\section{Conductance of a periodic comb under a deep electrolyte}

A comb pattern consists of parallel metal fingers of width $w$ separated by gaps of width $g$, with neighbouring fingers joined to opposite terminals. When an electrolyte covers the pattern and a voltage is applied between the terminals, an ionic current flows between each finger and its two neighbours. This section derives the conductance of one gap, per unit finger length, for an electrolyte that fills the half-space above the comb.

\subsection{Premises and conventions}

Let $x$ run along the surface across the fingers, let $y$ point into the electrolyte, and let the fingers extend along the third direction. The pitch is $p=w+g$. Finger number $m$ is centred at $x=mp$ and carries the potential $(-1)^mV/2$, so the voltage between neighbours is $V>0$. The premises are as follows.

\begin{enumerate}
\item The electrolyte fills $y>0$ and obeys Ohm's law $\mathbf j=-s\nabla\phi$ with uniform conductivity $s$. The current is steady and nothing varies along the fingers.
\item The fingers are flat and lie in the plane $y=0$. The substrate is insulating, so $\partial\phi/\partial y=0$ in the gaps.
\item There is no potential drop at the interface between metal and electrolyte, so $\phi=(-1)^mV/2$ on finger $m$.
\item The comb is infinite. The potential is bounded and has period $2p$ in $x$. At a distance $r$ from a finger edge the field grows no faster than $r^{-1/2}$.
\end{enumerate}

Charge conservation, $\nabla\cdot\mathbf j=0$, together with the first premise gives
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0,\qquad y>0 .
\end{equation}

The complete elliptic integral of the first kind is written with its modulus $k$ as argument,
\begin{equation}
K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}} .
\end{equation}
The modulus of the comb and its complement are
\begin{equation}
k=\sin\frac{\pi g}{2p},\qquad k'=\sqrt{1-k^2}=\cos\frac{\pi g}{2p}=\sin\frac{\pi w}{2p}.
\end{equation}
The last equality holds because $\pi g/(2p)=\pi/2-\pi w/(2p)$.

\subsection{Uniqueness and reduction to half a cell}

Suppose two potentials satisfy all premises, and let $\delta$ be their difference. It is harmonic, bounded and periodic. It vanishes on the fingers, and its normal derivative vanishes in the gaps. Green's first identity over one period, up to a height $H$, reads
\begin{equation}
\int_0^H\!\!dy\int_0^{2p}\!\!dx\,|\nabla\delta|^2
=\int_0^{2p}\!\!dx\,\Big[\delta\,\frac{\partial\delta}{\partial y}\Big]_{y=H}
-\int_0^{2p}\!\!dx\,\Big[\delta\,\frac{\partial\delta}{\partial y}\Big]_{y=0}.
\end{equation}
The two vertical sides cancel by periodicity. Small semicircles around the finger edges contribute at most a multiple of $r\,r^{-1/2}=r^{1/2}$, which tends to zero with $r$. The integral at $y=0$ vanishes by the boundary conditions. At large height, a bounded periodic harmonic function is a constant plus exponentially decaying terms, so the integral at $y=H$ tends to zero. Hence $\nabla\delta=0$, and $\delta$ is a constant. Since $\delta$ vanishes on the fingers, it is zero everywhere, and the solution is unique.

The boundary data are unchanged by $x\to-x$. They are also unchanged by $x\to p-x$ combined with a change of sign of $\phi$. By uniqueness the solution has the same symmetries:
\begin{equation}
\phi(-x,y)=\phi(x,y),\qquad \phi(p-x,y)=-\phi(x,y).
\end{equation}
It follows that $\partial\phi/\partial x=0$ on the plane $x=0$ above the finger centre, and $\phi=0$ on the plane $x=p/2$ above the gap centre. It is therefore enough to find $\phi$ in the half cell $0<x<p/2$, $y>0$, subject to
\begin{align}
\phi&=V/2 && (y=0,\ 0<x<w/2),\\
\partial\phi/\partial y&=0 && (y=0,\ w/2<x<p/2),\\
\phi&=0 && (x=p/2),\\
\partial\phi/\partial x&=0 && (x=0).
\end{align}
A solution in the half cell extends to the whole electrolyte by even reflection at $x=0$ and odd reflection at $x=p/2$. The reflection principle makes the extension harmonic across these planes.

\subsection{An analytic function with the required boundary values}

Introduce the dimensionless coordinate
\begin{equation}
Z=X+iY=\frac{\pi}{p}(x+iy).
\end{equation}
The half cell becomes $0<X<\pi/2$, $Y>0$, and the finger edge lies at $X_w=\pi w/(2p)$, where $\sin X_w=k'$. Define
\begin{equation}
\zeta(Z)=\xi+i\eta=\int_0^{Z}\frac{dZ'}{\sqrt{k'^2-\sin^2Z'}} .
\end{equation}

The branch of the root must be fixed. From
\begin{equation}
\sin(X+iY)=\sin X\cosh Y+i\cos X\sinh Y
\end{equation}
both parts of $\sin Z$ are positive inside the half cell. Thus $\sin^2Z$ has a positive imaginary part, and $k'^2-\sin^2Z$ lies in the open lower half-plane. The principal root is analytic there and has an argument between $-\pi/2$ and $0$. With this choice $\zeta$ is analytic in the half cell, which makes $\xi$ and $\eta$ harmonic. The integrand has an integrable inverse-square-root singularity at $Z=X_w$ and decays as $e^{-Y}$ at large height, so $\zeta$ is bounded.

The four parts of the boundary are now taken in turn.

\paragraph{Finger, $0<X<X_w$, $Y=0$.} Here $k'^2-\sin^2X>0$, and the root is positive. Hence $\eta=0$, and $\xi$ increases from zero to
\begin{equation}
\xi_w=\int_0^{X_w}\frac{dX}{\sqrt{k'^2-\sin^2X}} .
\end{equation}
Substitute $\sin X=k'\sin\theta$. The root becomes $k'\cos\theta$, and
$dX=k'\cos\theta\,d\theta/\sqrt{1-k'^2\sin^2\theta}$. Therefore
\begin{equation}
\xi_w=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k'^2\sin^2\theta}}=K(k').
\end{equation}

\paragraph{Gap, $X_w<X<\pi/2$, $Y=0$.} Here $k'^2-\sin^2X$ is negative and is approached from the lower half-plane, so the root equals $-i\sqrt{\sin^2X-k'^2}$. Since $1/(-i)=i$,
\begin{equation}
d\zeta=\frac{i\,dX}{\sqrt{\sin^2X-k'^2}} .
\end{equation}
Thus $\xi$ keeps the value $K(k')$ while $\eta$ increases from zero to
\begin{equation}
\eta_g=\int_{X_w}^{\pi/2}\frac{dX}{\sqrt{\sin^2X-k'^2}} .
\end{equation}
Write $\sin^2X-k'^2=k^2-\cos^2X$ and substitute $\cos X=k\sin\theta$. At the finger edge $\cos X_w=k$, which gives $\theta=\pi/2$; at the gap centre $\theta=0$. The root becomes $k\cos\theta$, and $dX=-k\cos\theta\,d\theta/\sqrt{1-k^2\sin^2\theta}$. Reversing the limits removes the minus sign:
\begin{equation}
\eta_g=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}}=K(k).
\end{equation}

\paragraph{Plane above the gap centre, $X=\pi/2$.} Here $\sin Z=\cosh Y$, the root is $-i\sqrt{\cosh^2Y-k'^2}$, and $dZ=i\,dY$. Hence
\begin{equation}
d\zeta=-\frac{dY}{\sqrt{\cosh^2Y-k'^2}} ,
\end{equation}
which is real. So $\eta=K(k)$ on the whole plane.

\paragraph{Plane above the finger centre, $X=0$.} Here $\sin Z=i\sinh Y$, the root is $\sqrt{k'^2+\sinh^2Y}$, and $dZ=i\,dY$. Hence $d\zeta$ is imaginary and $\xi=0$ on the whole plane.

\subsection{Potential and conductance}

Consider
\begin{equation}
\phi=\frac V2\left[1-\frac{\eta}{K(k)}\right].
\label{eq:comb-potential}
\end{equation}
It is harmonic and bounded. It equals $V/2$ on the finger, where $\eta=0$, and zero above the gap centre, where $\eta=K(k)$. The Cauchy--Riemann equations supply the two remaining conditions. In the gap, $\partial\eta/\partial y=\partial\xi/\partial x=0$ because $\xi$ is constant along it. Above the finger centre, $\partial\eta/\partial x=-\partial\xi/\partial y=0$ for the same reason. At the finger edge the field grows as $r^{-1/2}$, which the fourth premise admits. By uniqueness, Eq.~\eqref{eq:comb-potential} with its reflections is the potential of the comb.

The current density that leaves the finger is
\begin{equation}
j(x)=-s\,\frac{\partial\phi}{\partial y}\Big|_{y=0}
=\frac{sV}{2K(k)}\frac{\partial\eta}{\partial y}\Big|_{y=0}
=\frac{sV}{2K(k)}\frac{d\xi}{dx},
\end{equation}
or, with $d\xi/dx=(\pi/p)\,d\xi/dX$,
\begin{equation}
j(x)=\frac{\pi sV}{2pK(k)}\,\frac{1}{\sqrt{k'^2-\sin^2(\pi x/p)}},\qquad |x|<\frac w2 .
\label{eq:comb-density}
\end{equation}
The current per finger length from the half finger $0<x<w/2$ is
\begin{equation}
I'=\int_0^{w/2}j\,dx=\frac{sV}{2K(k)}\,\xi_w=\frac{sV\,K(k')}{2K(k)} .
\end{equation}
No current crosses the plane $x=0$ or the insulating gap, and the field decays exponentially with height. All of $I'$ therefore crosses the plane $x=p/2$, and by the odd symmetry it enters the facing half of the neighbouring finger. The voltage between the two fingers is $V$, so the conductance per finger length of one gap is
\begin{equation}
\boxed{\;G'=\frac{I'}{V}=s\,\frac{K(k')}{2K(k)},\qquad k=\sin\frac{\pi g}{2(w+g)}\;}
\label{eq:comb-conductance}
\end{equation}
A finger at $V/2$ feeds the gaps on both of its sides and so delivers $2I'$ per unit length; a finger at $-V/2$ receives the same current.

\subsection{Check by superposition of line sources}

The amplitude of Eq.~\eqref{eq:comb-density} can be tested without the function $\zeta$. A line source on an insulating surface emits its current per length $i_0$ through a half cylinder of area $\pi r$ per unit length. Its radial field is $i_0/(\pi sr)$, and its potential is $-(i_0/\pi s)\ln r$ up to a constant. For a source at $x'$, repeated with alternating sign at every pitch, the potential on the surface is
\begin{equation}
\phi_0(x)=-\frac{i_0}{\pi s}\ln\left|\tan\frac{\pi(x-x')}{2p}\right| .
\end{equation}
Indeed, the tangent has simple zeros at $x-x'=2mp$, the positive sources, and simple poles at $x-x'=(2m+1)p$, the negative ones. Its continuation to complex $x$ has modulus tending to one at large height, so the potential stays bounded. The continued potential is even in $y$, so no current enters the substrate away from the sources.

Setting $i_0=j(x')\,dx'$ and integrating over the central finger gives the potential at its centre:
\begin{equation}
\phi(0,0)=-\frac{2}{\pi s}\int_0^{w/2}j(x')\ln\tan\frac{\pi x'}{2p}\,dx' .
\end{equation}
With $\sin(\pi x'/p)=k'\sin\theta$ this becomes
\begin{equation}
\phi(0,0)=-\frac{V}{\pi K(k)}\int_0^{\pi/2}
\frac{\ln\tan\left[\tfrac12\arcsin(k'\sin\theta)\right]}{\sqrt{1-k'^2\sin^2\theta}}\,d\theta .
\label{eq:comb-centre}
\end{equation}
The third premise requires the value $V/2$. Numerical integration for the comb treated below gives $\phi(0,0)/V=$ 0.500000, in agreement.

\subsection{Consequences}

Equation~\eqref{eq:comb-conductance} depends on the widths through the ratio $g/w$ alone, so scaling the whole pattern leaves $G'$ unchanged. Exchanging $w$ and $g$ exchanges $k$ and $k'$, which gives
\begin{equation}
G'(w,g)\,G'(g,w)=\frac{s^2}{4}.
\end{equation}
For equal widths it follows that $G'=s/2$.

For a narrow gap, $g/p\to0$, one has $k\to\pi g/(2p)$ and $K(k)\to\pi/2$, while the standard expansion of the elliptic integral gives $K(k')-\ln(4/k)\to0$. The leading form is
\begin{equation}
G'\simeq\frac{s}{\pi}\ln\frac{8(w+g)}{\pi g}.
\end{equation}
At fixed pitch the conductance thus grows logarithmically as the gap closes.

The ratio $G'/s$ is plotted against the gap fraction $g/p$ on a logarithmic axis, for the full result and for the narrow-gap form; no other parameter enters. The two curves merge into a straight line for narrow gaps, and at equal widths the narrow-gap form is still only 3.6\,% too high. For wider gaps they separate, as the full result falls towards zero while the narrow-gap form stays finite.

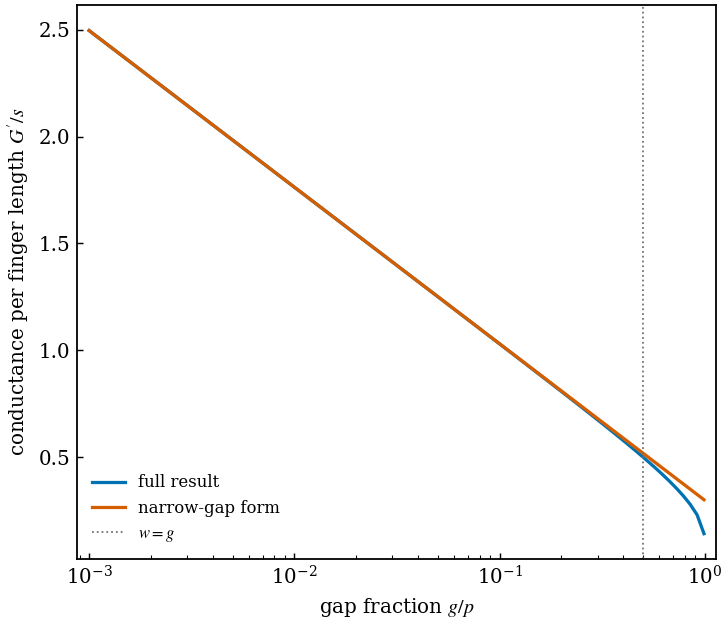

The symmetries also show how the dissipation is distributed with height. For $y>0$ the potential is bounded, even about $x=0$ and odd about $x=p/2$, so its Fourier series contains odd harmonics alone:
\begin{equation}
\phi=\sum_{n=1,3,5,\dots}A_n\,e^{-n\pi y/p}\cos\frac{n\pi x}{p}.
\end{equation}
Different odd harmonics are orthogonal over $0<x<p/2$, and the squares of the sine and the cosine each integrate to $p/4$. The power per finger length dissipated in the half cell above height $d$ is therefore
\begin{align}
Q(d)&=s\int_d^\infty\!dy\int_0^{p/2}\!dx\,|\nabla\phi|^2\\
&=s\sum_n A_n^2\,\frac{n^2\pi^2}{p^2}\,\frac p2\int_d^\infty e^{-2n\pi y/p}\,dy
=\frac{\pi s}{4}\sum_n nA_n^2\,e^{-2n\pi d/p}.
\end{align}
Since $n\ge1$ in every term,
\begin{equation}
\frac{Q(d)}{Q(0)}\le e^{-2\pi d/p}.
\label{eq:comb-depth}
\end{equation}
This bound refers to the infinitely deep electrolyte of the premises.

\subsection{Numerical illustration}

Consider a comb with lines of width $w=$ 400 $\mu$m and gaps of width $g=$ 500 $\mu$m under a deep water drop, modelled as a half-space. The water has an assumed conductivity $s=$ 0.01 S\,m$^{-1}$. Neighbouring fingers face each other over a length $L=$ 10 mm, and the applied voltage is $V=$ 5 V. End effects are excluded by the premises.

The pitch is 900 $\mu$m, and the moduli are $k=$ 0.7660 and $k'=$ 0.6428. The elliptic integrals are $K(k)=$ 1.936 and $K(k')=$ 1.787. Equation~\eqref{eq:comb-conductance} then gives
\begin{equation}
\frac{G'}{s}=\frac{K(k')}{2K(k)},
\end{equation}
with the value 0.4616. The conductance per finger length of one gap is $G'=$ 4.62 mS\,m$^{-1}$. Over the length $L$ the gap has the conductance $G'L=$ 0.0462 mS and carries the current $G'LV=$ 0.231 mA. These values of $G'$, $G'L$ and the current are those of the model with its assumed conductivity; the ratio $G'/s$ follows from the geometry.

For a height $d=$ 1 mm, Eq.~\eqref{eq:comb-depth} shows that at most 0.093\,\% of the power in the half-space model is dissipated above that height.